\section*{Best in-plane angle for a barium titanate phase shifter: notes on the result}

\paragraph{The statement annotated here.}
A film has its polar axis in the film plane. The optical polarization and the drive field are parallel to each other and make the angle $t$ with that axis. With birefringence neglected, the effective Pockels coefficient is
\begin{equation}
r_{\rm eff}(t)=r_{33}\cos^3 t+B\cos t\,\sin^2 t,\qquad B=r_{13}+2r_{42}.
\label{eq:reff}
\end{equation}
If $B>\frac32 r_{33}>0$, its largest value over all $t$ lies at the angle $t_*$ between $0$ and $\pi/2$ that satisfies
\begin{equation}
\cos^2 t_*=\frac{B}{3(B-r_{33})}.
\label{eq:best}
\end{equation}
The notes below derive both lines.

\paragraph{Note 1, on ``film'': axes and premises.}
Axis 3 is the polar axis, axis 1 is the in-plane direction perpendicular to it, and axis 2 is the film normal. The film is a single domain of crystal class $C_{4v}$, with mirror planes perpendicular to axes 1 and 2. It is homogeneous, lossless and nonmagnetic. The light is a plane wave in this material, travelling in the film plane at right angles to its polarization. The drive field is uniform and static, and $E$ denotes its signed strength inside the film. Three unit vectors describe the geometry:
\begin{equation}
\mathbf u=(\sin t,0,\cos t),\qquad \mathbf y=(0,1,0),\qquad \mathbf q=(\cos t,0,-\sin t).
\label{eq:vectors}
\end{equation}
The drive field is $E\,\mathbf u$, the film normal is $\mathbf y$, and the light travels along $\mathbf q$. ``Optical polarization'' means the direction of the optical displacement $\mathbf D$.

The relative impermeability $\eta$ is the inverse of the relative permittivity at the optical frequency. The Pockels coefficients are defined by
\begin{equation}
\eta_{ij}=\frac{\delta_{ij}}{n_0^2}+\sum_k r_{ijk}E_k .
\label{eq:pockels}
\end{equation}
The first term is the neglect of birefringence: without drive, every direction has the same index $n_0$.

\paragraph{Note 2, on ``$r_{13}$, $r_{33}$, $r_{42}$'': why three numbers suffice.}
Reflection of axis 1 multiplies $r_{ijk}$ by $-1$ for each index equal to 1. The crystal is unchanged by this reflection, so a component with an odd number of 1s equals its own negative and vanishes. The same holds for the number of 2s. Among three indices, the number of 3s must then be odd. The survivors are $r_{333}$, $r_{113}$, $r_{223}$, $r_{131}=r_{311}$ and $r_{232}=r_{322}$, where the two equalities follow from the symmetry of $\eta$.

A quarter turn about axis 3 exchanges the roles of axes 1 and 2, up to a sign that enters squared in these components. Hence $r_{113}=r_{223}$ and $r_{131}=r_{232}$.

The contracted notation replaces the first index pair by one number: $11\to1$, $22\to2$, $33\to3$, $23\to4$, $13\to5$. No factor of two accompanies this replacement, so $\Delta\eta_{23}=r_{42}E_2$. The independent coefficients are therefore
\begin{equation}
r_{33}=r_{333},\qquad r_{13}=r_{113}=r_{223},\qquad r_{42}=r_{232}=r_{131}.
\label{eq:coeffs}
\end{equation}

\paragraph{Note 3, on ``$B=r_{13}+2r_{42}$'': where the two comes from.}
The drive components are $E_1=E\sin t$, $E_2=0$ and $E_3=E\cos t$. Inserting them with (\ref{eq:coeffs}) into the second term of (\ref{eq:pockels}) gives
\begin{equation}
\Delta\eta=E\left(\begin{array}{ccc}
r_{13}\cos t&0&r_{42}\sin t\\
0&r_{13}\cos t&0\\
r_{42}\sin t&0&r_{33}\cos t
\end{array}\right).
\label{eq:matrix}
\end{equation}
The diagonal element along $\mathbf u$ is
\begin{equation}
\mathbf u\cdot\Delta\eta\,\mathbf u
=E\left[r_{13}\cos t\,\sin^2t+2\,(r_{42}\sin t)\sin t\cos t+r_{33}\cos^3t\right].
\label{eq:form}
\end{equation}
The middle term carries the two because the elements 13 and 31 contribute equally. Collecting the terms in $\cos t\,\sin^2t$ gives $\mathbf u\cdot\Delta\eta\,\mathbf u=E\,r_{\rm eff}(t)$ with $r_{\rm eff}$ as in (\ref{eq:reff}).

\paragraph{Note 4, on ``effective'': why one diagonal element fixes the index.}
Without birefringence, the two transverse polarizations are degenerate before the drive is applied. A drive could then mix them, and one diagonal element would not suffice. Maxwell's equations settle the point. For a wave with wave vector $k\mathbf q$ and angular frequency $\omega$, eliminating the magnetic field gives
\begin{equation}
k^2\,\mathbf E^{\rm opt}_\perp=\mu_0\omega^2\,\mathbf D,
\label{eq:maxwell}
\end{equation}
where $\perp$ marks the part perpendicular to $\mathbf q$. With $\mathbf E^{\rm opt}=\eta\mathbf D/\varepsilon_0$ and $n=k/(\omega\sqrt{\varepsilon_0\mu_0})$, this becomes
\begin{equation}
(\eta\mathbf D)_\perp=\frac{1}{n^2}\,\mathbf D .
\label{eq:eigen}
\end{equation}
The transverse plane is spanned by $\mathbf u$ and $\mathbf y$. The matrix (\ref{eq:matrix}) gives $\mathbf y\cdot\Delta\eta\,\mathbf u=0$, because its second row has no element in columns 1 and 3. The in-plane polarization $\mathbf u$ therefore solves (\ref{eq:eigen}) at every $t$, and its index obeys
\begin{equation}
\frac1{n^2}=\frac1{n_0^2}+r_{\rm eff}(t)\,E .
\label{eq:index}
\end{equation}
An element $\mathbf q\cdot\Delta\eta\,\mathbf u$ does not enter, since (\ref{eq:eigen}) contains the transverse part alone.

\paragraph{Note 5, on ``phase shifter'': from coefficient to index change.}
Solving (\ref{eq:index}) for $n$ gives $n=(n_0^{-2}+r_{\rm eff}E)^{-1/2}$. Its derivative with respect to $E$ at $E=0$ is $-\frac12n_0^3r_{\rm eff}$. To first order in the drive,
\begin{equation}
\Delta n=-\frac12\,n_0^3\,r_{\rm eff}(t)\,E .
\label{eq:dn}
\end{equation}
At fixed $n_0$ and $E$, the angle enters through $r_{\rm eff}$ alone. The phase gained over a length $L$ at vacuum wavelength $\lambda$ changes by $2\pi L\,\Delta n/\lambda$, so the angle with the largest $|r_{\rm eff}|$ gives the largest first-order phase change.

\paragraph{Note 6, on ``lies at'': the stationary point.}
Put $x=\cos t$, which runs over $[-1,1]$. With $\sin^2t=1-x^2$,
\begin{equation}
r_{\rm eff}=g(x)=Bx-(B-r_{33})x^3,\qquad g'(x)=B-3(B-r_{33})x^2 .
\label{eq:cubic}
\end{equation}
The condition $B>\frac32r_{33}>0$ makes both $B$ and $B-r_{33}$ positive. The positive root of $g'(x)=0$ is
\begin{equation}
x_*=\sqrt{\frac{B}{3(B-r_{33})}} .
\label{eq:xstar}
\end{equation}
It is the cosine of a real nonzero angle if $x_*<1$, that is, if $B<3B-3r_{33}$, which is the stated condition $B>\frac32r_{33}$.

\paragraph{Note 7, on ``largest over all $t$'': no comparison of end points is needed.}
From (\ref{eq:xstar}), $B=3(B-r_{33})x_*^2$. Substituting this into (\ref{eq:cubic}) gives $g(x_*)=2(B-r_{33})x_*^3$, and then
\begin{equation}
g(x_*)-g(x)=(B-r_{33})\left(x^3-3x_*^2x+2x_*^3\right)=(B-r_{33})(x-x_*)^2(x+2x_*).
\label{eq:global}
\end{equation}
Since $r_{33}>0$, the ratio $B/(B-r_{33})$ exceeds 1, so $x_*^2>\frac13$ and $2x_*>1$. The last factor is thus positive on the whole interval $[-1,1]$. The difference is positive except at $x=x_*$, where it vanishes. This proves (\ref{eq:best}) as a global maximum, attained at $t=\pm t_*$. Its value is
\begin{equation}
r_{\max}=g(x_*)=\frac{2B}{3}\sqrt{\frac{B}{3(B-r_{33})}} .
\label{eq:rmax}
\end{equation}
Because $g(-x)=-g(x)$, the smallest value is $-r_{\max}$, at $t=\pi\pm t_*$. The magnitude $|r_{\rm eff}|$ is therefore also largest at $t_*$.

\paragraph{Note 8, on ``if $B>\frac32r_{33}$'': what happens at the polar axis.}
Expanding (\ref{eq:reff}) about $t=0$ gives
\begin{equation}
r_{\rm eff}(t)=r_{33}+\left(B-\frac32r_{33}\right)t^2+O(t^4).
\label{eq:axis}
\end{equation}
The axis direction is stationary by symmetry, and the condition makes it a local minimum: turning away from the axis then raises the coefficient. If instead $r_{33}<B\le\frac32r_{33}$, then $x^2\le1$ gives $g'(x)\ge3r_{33}-2B\ge0$. In that case $g$ rises over the whole interval, and the maximum is at $t=0$.

\paragraph{Note 9, on the formula for the angle: a form that shows its range.}
Dividing $1-x_*^2$ by $x_*^2$ gives
\begin{equation}
\tan^2t_*=\frac{3(B-r_{33})-B}{B}=2-\frac{3r_{33}}{B}.
\label{eq:tan}
\end{equation}
At fixed $r_{33}$, the best angle grows with $B$. It starts from zero at $B=\frac32r_{33}$ and approaches, without reaching it, the angle $\arctan\sqrt2$ as $B\to\infty$.

\paragraph{Note 10, on ``best'': the cost of a small misalignment.}
At $t_*$ the first derivative vanishes, and the chain rule gives
\begin{equation}
\frac{d^2r_{\rm eff}}{dt^2}\bigg|_{t_*}=g''(x_*)\sin^2t_*=-6(B-r_{33})x_*(1-x_*^2)=-2(2B-3r_{33})x_* .
\label{eq:curv}
\end{equation}
Dividing by $r_{\max}=\frac23Bx_*$ and using (\ref{eq:tan}) turns the right-hand side into $-3\tan^2t_*$. For a common rotation of light and drive by a small angle $\delta$, in radians,
\begin{equation}
\frac{r_{\rm eff}(t_*+\delta)}{r_{\max}}=1-\frac32\tan^2t_*\;\delta^2+O(\delta^3).
\label{eq:tol}
\end{equation}

\paragraph{Note 11: numbers for a single-domain BaTiO$_3$ film.}
The film has the given coefficients $r_{42}=900$ pm/V and $r_{33}=100$ pm/V. The remaining coefficient is assumed to be $r_{13}=10$ pm/V, so the results are those of the model. Then $B=1810$ pm/V, which exceeds $\frac32r_{33}=150$ pm/V, and (\ref{eq:best}) applies:
\begin{equation}
\cos^2t_*=0.3528,\qquad t_*=53.56^\circ .
\label{eq:num}
\end{equation}
Equation (\ref{eq:rmax}) gives $r_{\max}=717$ pm/V. This is 7.17 times the value $r_{33}$ at $t=0$. At $t=\pi/4$, equation (\ref{eq:reff}) gives 675 pm/V.

How does the effective coefficient of this film change as light and drive are turned together away from the polar axis? The plot shows $r_{\rm eff}(t)$ from (\ref{eq:reff}) with $r_{42}=900$ pm/V, $r_{33}=100$ pm/V and the assumed $r_{13}=10$ pm/V held fixed. The curve rises from $r_{33}$ at $t=0$ to a broad maximum at $t_*$, then falls to zero perpendicular to the axis.

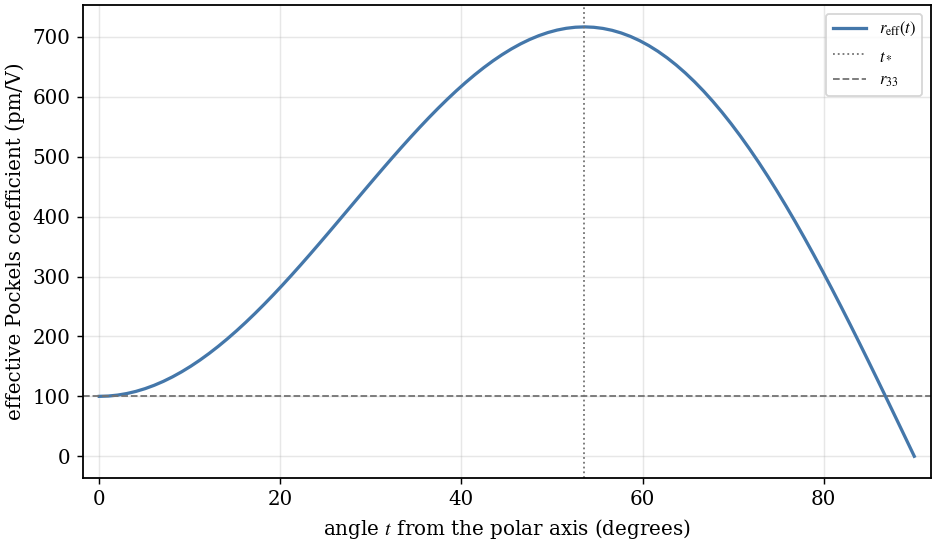

The assumed $r_{13}$ has little room to move the angle. For every $r_{13}\ge0$, equation (\ref{eq:tan}) places $t_*$ between 53.55$^\circ$, reached at $r_{13}=0$, and the unreached limit 54.74$^\circ$.

For a misalignment of 5$^\circ$, the quadratic term in (\ref{eq:tol}) predicts a loss of 2.10 percent. The full formula (\ref{eq:reff}) gives 2.14 percent for a rotation away from the polar axis and 2.03 percent for one towards it.

For the index change, the model sets $n_0^2$ equal to the compiled mean high-frequency dielectric constant 5.75 (Jiangang He 2017). At an assumed drive field of 1 V/$\mu$m, equation (\ref{eq:dn}) gives $\Delta n=-0.00494$ at the best angle, and the unexpanded relation (\ref{eq:index}) gives $-0.00493$.